Size, placement and shape sum rule for rough contact holes

The variance of a rough hole's edge splits into a size part, a placement part and a shape part. The problems below build this rule and then follow each part through a resist reflow.

Conventions

- Polar coordinates (r, θ) are centred on the nominal centre of the hole, and R is the nominal radius. The edge is r(θ) = R + δ(θ).
- ⟨…⟩ is the average over many holes.
- Premises: ⟨δ⟩ = 0 at each angle, ⟨δ²⟩ is finite, the statistics of δ are unchanged by rotation about the nominal centre, and δ and its angular derivatives are small compared with R.
- The angular modes are defined by

  δ(θ) = a₀ + Σ_{n≥1} [aₙ cos nθ + bₙ sin nθ].

- The variance of mode n is that of one coefficient: vₙ = ⟨aₙ²⟩. The squared amplitude aₙ² + bₙ² is a different quantity, and Problem 1 shows that its mean is 2vₙ for n ≥ 1.

Problem 1. Edge variance from modes

Express the edge variance ⟨δ(θ)²⟩ through the vₙ.

Solution. Each coefficient is a linear projection of δ, so each has zero mean.

Rotate a hole by φ, which replaces δ(θ) by δ(θ − φ). The new coefficient of cos nθ is

  aₙ′ = aₙ cos nφ − bₙ sin nφ.

For φ = π/(2n) this gives aₙ′ = −bₙ. Rotation leaves the statistics unchanged, so ⟨bₙ²⟩ = ⟨aₙ²⟩ = vₙ for n ≥ 1.

Rotational invariance also makes ⟨δ(θ)²⟩ the same at every angle. It therefore equals its own average over θ, and Parseval's theorem gives

  ⟨δ²⟩ = ⟨a₀²⟩ + ½ Σ_{n≥1} (⟨aₙ²⟩ + ⟨bₙ²⟩) = v₀ + v₁ + Σ_{n≥2} vₙ.

The factor ½ from the angular average cancels against the two coefficients per mode.

Problem 2. Mode 0 is size

Relate v₀ to the variance of the mean diameter D, the average over θ of the cut d(θ) = r(θ) + r(θ + π). What changes if a single cut d(θ) is used instead?

Solution. Shifting θ by π multiplies mode n by (−1)ⁿ. Odd modes cancel in the cut and even modes double:

  d(θ) = 2R + 2a₀ + 2 Σ_{n=2,4,…} [aₙ cos nθ + bₙ sin nθ].

Averaging over θ leaves D = 2R + 2a₀, so

  v₀ = var(D)/4.

For a single cut, the argument of Problem 1 applied to the even modes gives

  var(d)/4 = v₀ + v₂ + v₄ + …

Putting a single cut in place of D would thus count the even shape modes twice in the edge variance.

Problem 3. Mode 1 is placement

Find the centroid (x_c, y_c) of the hole's area to first order in δ.

Solution. With area element r dr dθ,

  x_c = [⅓ ∫ r³ cos θ dθ] / [½ ∫ r² dθ], both integrals from 0 to 2π.

In the numerator, r³ = R³ + 3R²δ to first order. The R³ term integrates to zero, and the other leaves R² ∫ δ cos θ dθ = πR²a₁. The numerator is already of first order, so the denominator is needed at zeroth order, where it is πR². Hence

  x_c = a₁, and in the same way y_c = b₁.

The variance of one centroid coordinate is therefore v₁. The two coordinates together have ⟨x_c² + y_c²⟩ = 2v₁, so the squared placement distance must be halved before it enters the edge variance.

Problem 4. The sum rule

Combine the results. Which part remains if every hole is measured from its own centroid and its own mean radius?

Solution. Inserting Problems 2 and 3 into Problem 1 gives, to second order in δ,

  ⟨δ²⟩ = var(D)/4 + var(x_c) + Σ_{n≥2} vₙ.
  (edge = size + placement + shape)

Moving the origin to the centroid changes the radius, to first order, by −x_c cos θ − y_c sin θ. The accompanying change of angle multiplies δ′ and is of second order. The shift thus removes mode 1, and subtracting the hole's own mean radius removes mode 0. The residual variance is the shape term, Σ_{n≥2} vₙ. A hole-by-hole fit of this kind contains neither the size nor the placement variance.

Problem 5. What reflow does to each mode

Model the reflow as follows: the edge moves along its normal into the opening with speed Mκ, where κ is the edge curvature and M ≥ 0 is a mobility common to all holes. The nominal radius shrinks from R₀ to R. Find the factor by which each mode changes.

Solution. In polar form, with primes for d/dθ, the law reads

  ∂r/∂t = −M (r² + 2r′² − r r″) / [r (r² + r′²)].

Insert r = R(t) + δ(θ, t) and keep first order:

  dR/dt = −M/R,
  ∂δ/∂t = M (δ + δ″)/R².

For mode n, δ″ = −n²δ, so daₙ/dt = −(n² − 1) M aₙ/R². Dividing by dR/dt eliminates both time and mobility:

  daₙ/dR = (n² − 1) aₙ/R, hence aₙ(R) = aₙ(R₀) · (R/R₀)^(n²−1).

The same factor holds for bₙ. Three cases follow for a shrinking hole:

- n = 0: the factor is R₀/R, so size errors grow. A hole that starts too small has the larger curvature and closes faster.
- n = 1: the factor is 1, so placement errors are kept.
- n ≥ 2: the factor is below 1 and falls with n, so high modes are damped most.

The factors are the same for aₙ and bₙ, so the statistics stay rotationally invariant and the sum rule applies after reflow too:

  ⟨δ²⟩_after = (R₀/R)² var(D)/4 + var(x_c) + Σ_{n≥2} (R/R₀)^(2n²−2) vₙ,

with all variances on the right taken before reflow.

Problem 6. ArF contact holes before and after reflow

A model array of ArF-exposed contact holes has nominal radius R₀ = 60 nm, and reflow shrinks it to R = 50 nm. Before reflow the standard deviation is 1.2 nm for the mean diameter and 0.5 nm for one centroid coordinate. The shape modes follow an assumed spectrum vₙ = V λ^(n−2) for n ≥ 2, with assumed V = 0.6 nm² and λ = 0.4. Find the edge variance and its parts before and after reflow.

Solution. First check the premise of small fluctuations. Before reflow the rms values of δ, δ′ and δ″, divided by R₀, are 0.0211, 0.0485 and 0.196. All three are below one quarter, and the first-order model is used on that basis.

Before reflow the shape term is a geometric series, Σ_{n≥2} vₙ = V/(1 − λ). The parts are:

- size: var(D)/4 = 0.360 nm²
- placement: var(x_c) = 0.250 nm²
- shape: V/(1 − λ) = 1 nm²
- edge: 1.61 nm², a standard deviation of 1.27 nm

Shape exceeds the other two parts together.

For reflow, R/R₀ = 0.833. The amplitude factors are 1.20 for size, 1 for placement, 0.579 for n = 2 and 0.233 for n = 3. Their squares multiply the variances. The shape sum is taken up to n = 6. Since the damping factor falls with n, the omitted terms total at most V λ⁵ (R/R₀)⁹⁶/(1 − λ) = 2.6 × 10⁻¹⁰ nm². The parts become:

- size: 0.518 nm²
- placement: 0.250 nm²
- shape: 0.214 nm²
- edge: 0.983 nm², a standard deviation of 0.991 nm

Size is now the largest part and shape the smallest.

The plot below shows the edge variance and its three parts against the radius R after reflow, with R₀ = 60 nm and the variances before reflow held fixed, and with the shape sum taken up to n = 20. Reflow runs from right to left: shape falls steeply at first, placement stays constant and size grows. The edge variance therefore passes through a minimum, slightly below R = 50 nm, and further shrinkage makes it rise again.

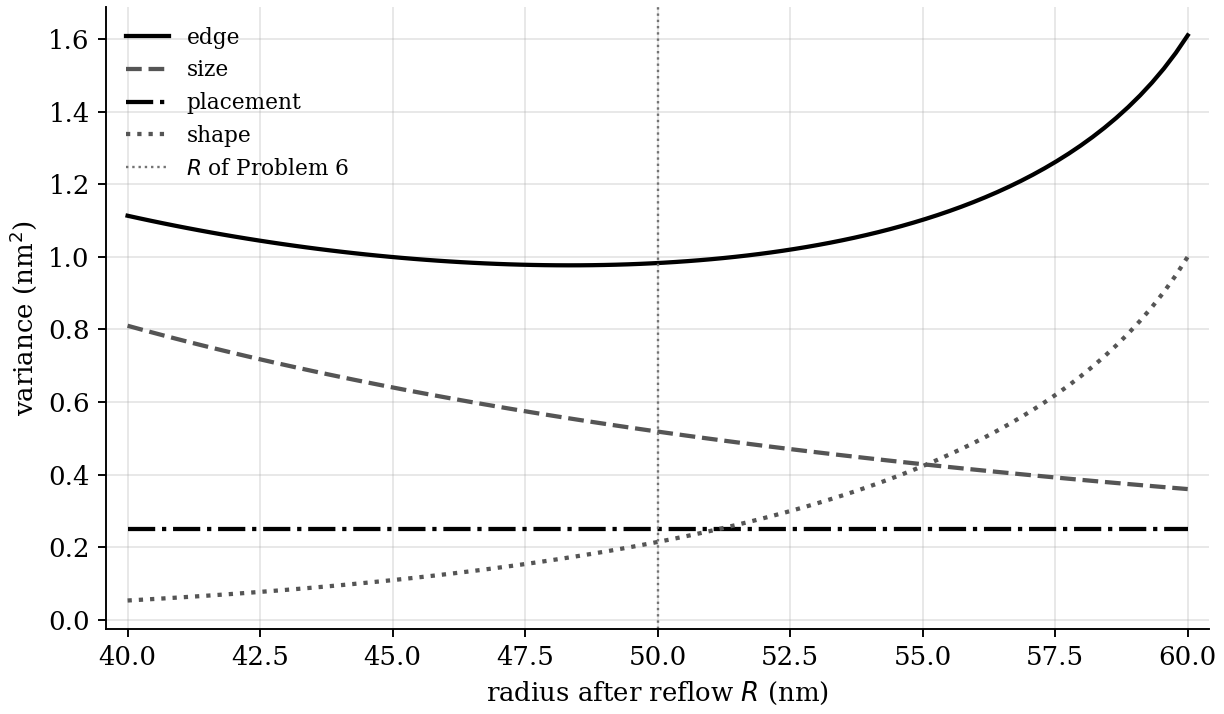

The hole-by-hole residual of Problem 4 falls from 1 nm to 0.463 nm, a factor of 2.16. The full edge standard deviation falls by a factor of 1.28. Meanwhile the standard deviation of the mean diameter rises from 1.2 nm to 1.44 nm. In this model, judging the reflow by the residual alone overstates the gain in edge position and hides the loss in size control.